\section*{Does every wafer get the same etch time?}

\textbf{Student:} The first-wafer effect is said to die out geometrically. I accept the algebra, but I don't see what it rests on.

\textbf{Lecturer:} Then let us set it up for a polysilicon gate etch in Cl$_2$ and O$_2$, with an SF$_6$ clean after each wafer. Let $q$ be the fraction of the chamber wall that carries etch deposit, and let $q_n$ be its value after $n$ wafers, each followed by its clean. The next wafer therefore starts at $q_n$. During the etch $q$ relaxes towards $q_e$ with time constant $\tau_e$; during the clean it relaxes towards $q_c$ with time constant $\tau_c$. With step times $t_e$ and $t_c$, put $a=e^{-t_e/\tau_e}$ and $b=e^{-t_c/\tau_c}$. The two steps in turn give
\begin{equation}
q_{n+1}=q_c+b\left[q_e+a(q_n-q_e)-q_c\right]
=q_c(1-b)+b\,q_e(1-a)+ab\,q_n .
\label{eq:map}
\end{equation}

\textbf{Student:} Setting $q_{n+1}=q_n=q^*$ gives the settled value, and subtracting it leaves the deviation $\delta_n=q_n-q^*$:
\begin{equation}
q^*=\frac{q_c(1-b)+b\,q_e(1-a)}{1-ab},\qquad
\delta_n=(ab)^n\,\delta_0 .
\label{eq:simple}
\end{equation}
Both times are positive, so $0<ab<1$ and the deviation vanishes. Where is the assumption?

\textbf{Lecturer:} In the letter $a$. You used one value of it for every wafer, which means one etch time for every wafer. Suppose instead that the etch stops at an end point, when the gate layer has been cleared. Wafer $n+1$ then takes a time $T_n$ that can depend on the wall it meets.

\textbf{Student:} Slightly, perhaps. But near the settled state the change in time is small and the deviation is small. Their product is of second order, so the factor $ab$ should survive.

\textbf{Lecturer:} Let us see what the change in time multiplies. Write $a_n=e^{-T_n/\tau_e}$, keep the clean at its fixed time, and let $t_e$ from now on be the etch time in the settled cycle. Subtracting the settled cycle from the actual one gives
\begin{equation}
\delta_{n+1}=b\left[a_n(q_n-q_e)-a(q^*-q_e)\right]
=ab\,\delta_n+b\,(a_n-a)(q_n-q_e).
\label{eq:extra}
\end{equation}
The change $a_n-a$ multiplies $q_n-q_e$, which tends to $q^*-q_e$ and not to zero. If $a_n-a$ is of first order in $\delta_n$, so is the extra term.

\textbf{Student:} You have also redefined $t_e$ so that $q^*$ stays put. Isn't that rigged?

\textbf{Lecturer:} It is bookkeeping. In a settled cycle every etch takes the same time, so the formula for $q^*$ holds with that time in $a$. A thicker layer has a longer settled etch, and that longer time then enters $a$. What remains open is the approach to $q^*$.

\subsection*{The chlorine balance sets the etch time}

\textbf{Student:} Then you need a link between the wall and the etch rate.

\textbf{Lecturer:} The radical balance supplies it. Chlorine atoms are produced at a constant rate $G$ per volume and lost at a rate $K(q)$ per atom. Take
\begin{equation}
K(q)=k_0+k_b(1-q)+k_d\,q,\qquad K'=k_d-k_b ,
\label{eq:loss}
\end{equation}
where $k_b$ and $k_d$ are the wall-loss rates for a wholly bare and a wholly deposited wall, and $k_0>0$ collects pumping and loss on the wafer, held constant. The atom density is taken to follow the steady balance $N=G/K(q)$, and the etch rate is taken as $sN$ with constant $s$. The values $q_e$ and $\tau_e$ stay constant as before. For a uniform layer of thickness $h$, with no over-etch, the end point requires
\begin{equation}
h=sG\int_0^{T_n}\frac{dt}{K_e+K'u_n e^{-t/\tau_e}},
\qquad K_e=K(q_e),\quad u_n=q_n-q_e .
\label{eq:endpoint}
\end{equation}

\textbf{Student:} Multiplying numerator and denominator by $e^{t/\tau_e}$ turns the integrand into a logarithmic derivative:
\begin{equation}
h=\frac{sG\tau_e}{K_e}\,
\ln\frac{K_e e^{T_n/\tau_e}+K'u_n}{K_e+K'u_n}.
\label{eq:log}
\end{equation}

\textbf{Lecturer:} The thickness is the same for every wafer, so the fraction inside the logarithm is the same too. Call it $E$. Solving for the decay factor gives
\begin{equation}
a_n=\frac{K_e}{E K_e+(E-1)K'u_n}.
\label{eq:an}
\end{equation}
The settled cycle fixes $E$. There $u_n=q^*-q_e$ and $T_n=t_e$, and with $K_*=K(q^*)$ the fraction gives
\begin{equation}
E-1=\frac{K_e(1/a-1)}{K_*}.
\label{eq:E}
\end{equation}
Now put $u_n=q^*-q_e+\delta_n$ into the denominator of \eqref{eq:an}. Its value at $\delta_n=0$ must be $K_e/a$, and the rest is $(E-1)K'\delta_n$. Hence
\begin{equation}
a_n=\frac{a}{1+\mu\,\delta_n},\qquad
\mu=(1-a)\frac{K'}{K_*},\qquad
T_n=t_e+\tau_e\ln(1+\mu\,\delta_n).
\label{eq:time}
\end{equation}

\textbf{Student:} What if the logarithm has a negative argument, or the time comes out negative?

\textbf{Lecturer:} Substitute $K'\delta_n=K(q_n)-K_*$:
\begin{equation}
1+\mu\,\delta_n=a+(1-a)\frac{K(q_n)}{K_*}>a .
\end{equation}
Both loss rates are positive, so the inequality holds. The argument is positive, and $T_n>t_e+\tau_e\ln a=0$.

\subsection*{The corrected factor}

\textbf{Student:} So $a_n-a$ is indeed of first order, equal to $-a\mu\,\delta_n$ for small $\delta_n$. My second-order argument fails.

\textbf{Lecturer:} Insert the full $a_n$ into \eqref{eq:extra}. The terms combine to
\begin{equation}
\delta_{n+1}=\frac{\lambda\,\delta_n}{1+\mu\,\delta_n},\qquad
\lambda=ab\left[1+\mu\,(q_e-q^*)\right].
\label{eq:lambda}
\end{equation}
For small deviations the factor per wafer is $\lambda$ instead of $ab$. The first correction is therefore $ab\,\mu\,(q_e-q^*)$.

\textbf{Student:} Can I read that without the symbols?

\textbf{Lecturer:} The settled etch ends at coverage $q_{\mathrm{end}}=q_e+a(q^*-q_e)$, so $q_{\mathrm{end}}-q^*=(1-a)(q_e-q^*)$. The bracket in $\lambda$ is then $K(q_{\mathrm{end}})/K_*$. The etch rate goes as $1/K$, which gives
\begin{equation}
\lambda=ab\;\frac{\text{etch rate at the start of the settled etch}}
{\text{etch rate at its end}} .
\label{eq:ratio}
\end{equation}
If the etch speeds up while deposit grows, $\lambda$ is smaller than $ab$. If it slows down, $\lambda$ is larger.

\textbf{Student:} Why should a speeding etch help convergence?

\textbf{Lecturer:} Take $q_e>q^*$ and $K'<0$, so that deposit lowers the chlorine loss. A wall that is too clean then has $\delta_n<0$, which makes $\mu\,\delta_n$ positive and $T_n$ longer than $t_e$. The extra time deposits more on the wall and pushes the coverage up towards $q^*$. The end point acts as negative feedback.

\textbf{Student:} But a first wafer isn't a small deviation. Do I have to iterate?

\textbf{Lecturer:} No. Take the reciprocal of \eqref{eq:lambda} for $\delta_n\neq0$. It reads $1/\delta_{n+1}=(1/\delta_n+\mu)/\lambda$, which is linear in $1/\delta_n$. For $\lambda\neq1$ its solution is
\begin{equation}
\delta_n=\frac{\lambda^n\,\delta_0}
{1+\mu\,\delta_0\,\dfrac{1-\lambda^n}{1-\lambda}} .
\label{eq:closed}
\end{equation}
With $K'=0$ we have $\mu=0$ and $\lambda=ab$, and the simple law returns.

\subsection*{How large is it for the gate etch?}

\textbf{Student:} Then give me numbers for the chlorine etch with its SF$_6$ clean.

\textbf{Lecturer:} They will be those of a model chamber. Let the settled etch last 60 s and the clean 15 s. Assume $\tau_e=120$ s, $\tau_c=25$ s, $q_e=0.9$ and $q_c=0.1$. For the chlorine loss assume $k_0=20$ s$^{-1}$, $k_b=100$ s$^{-1}$ and $k_d=40$ s$^{-1}$. Then $a=0.607$, $b=0.549$ and $q^*=0.359$.

\textbf{Student:} And the two factors?

\textbf{Lecturer:} At fixed time $ab=0.333$. With the end point $\mu=-0.240$ and $\lambda=0.290$, so the factor per wafer falls by 13.0\%.

Now start after a prolonged SF$_6$ clean that has brought the wall to $q_0=q_c$. The initial deviation is $\delta_0=-0.259$. The table compares the remaining fraction of it under the two ways of stopping the etch. The last column is the end-point time of the wafer that starts at $q_n$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\delta_n/\delta_0$, fixed time & $\delta_n/\delta_0$, end point & $T_n$ (s) \\
\hline
0 & 1 & 1 & 67.23 \\
1 & 0.333 & 0.273 & 62.02 \\
2 & 0.111 & 0.0777 & 60.58 \\
3 & 0.0369 & 0.0224 & 60.17 \\
\hline
\end{tabular}
\end{center}

\textbf{Student:} After one wafer the remaining deviation is 18.1\% below the fixed-time value. That is more than the change in the factor.

\textbf{Lecturer:} The surplus comes from the denominator $1+\mu\,\delta_0$, which is 1.06 here. It belongs to the large first deviation. As $\delta_n$ shrinks, the denominator tends to 1 and each further wafer multiplies the deviation by a factor that tends to $\lambda$.

\textbf{Student:} Your sign depends on the assumed wall losses. Suppose deposit raises the loss instead.

\textbf{Lecturer:} Exchange the values of $k_b$ and $k_d$ and keep everything else, including the settled etch time. The values of $a$, $b$ and $q^*$ do not change, but $K'$ changes sign. The factor becomes $\lambda=0.385$, which is 15.7\% above $ab$. A wall that is too clean now etches its wafer faster, gets less time to collect deposit, and approaches $q^*$ more slowly.

The small-deviation factor per wafer $\lambda$ is plotted against $k_d$ for $k_b=100$ s$^{-1}$ and for $k_b=40$ s$^{-1}$, with $k_0=20$ s$^{-1}$, the settled etch time of 60 s and all other parameters held at the values above. Each curve crosses the fixed-time value $ab$ at $k_d=k_b$: it lies below $ab$ where deposit lowers the chlorine loss and above it where deposit raises the loss.

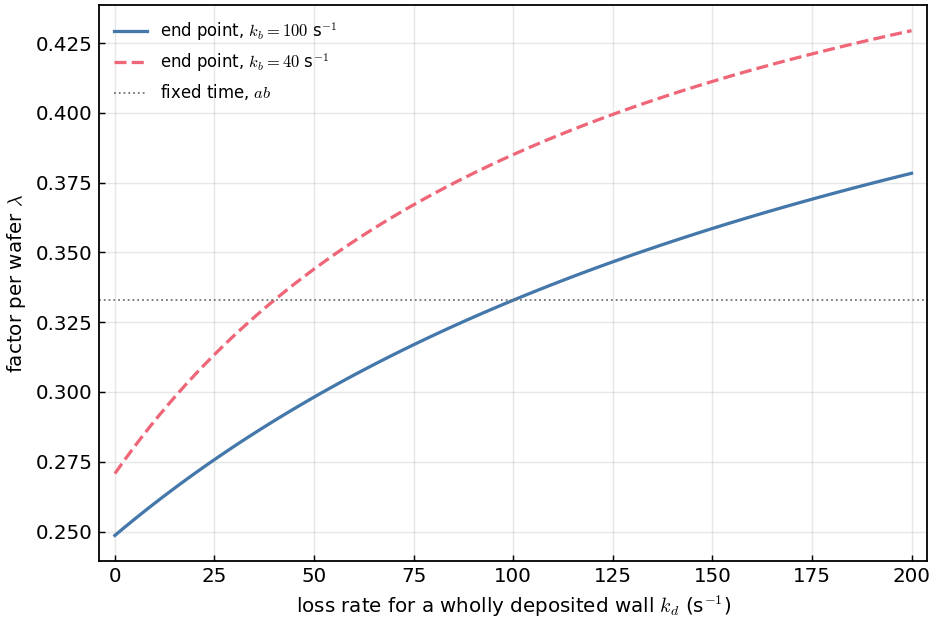

\textbf{Student:} So I can keep $ab$ if the etch is stopped by the clock, and with an end point I multiply it by the ratio of starting to final etch rate.

\textbf{Lecturer:} Yes, with both rates taken from the settled cycle. For the large deviation of the first wafer, use \eqref{eq:closed}.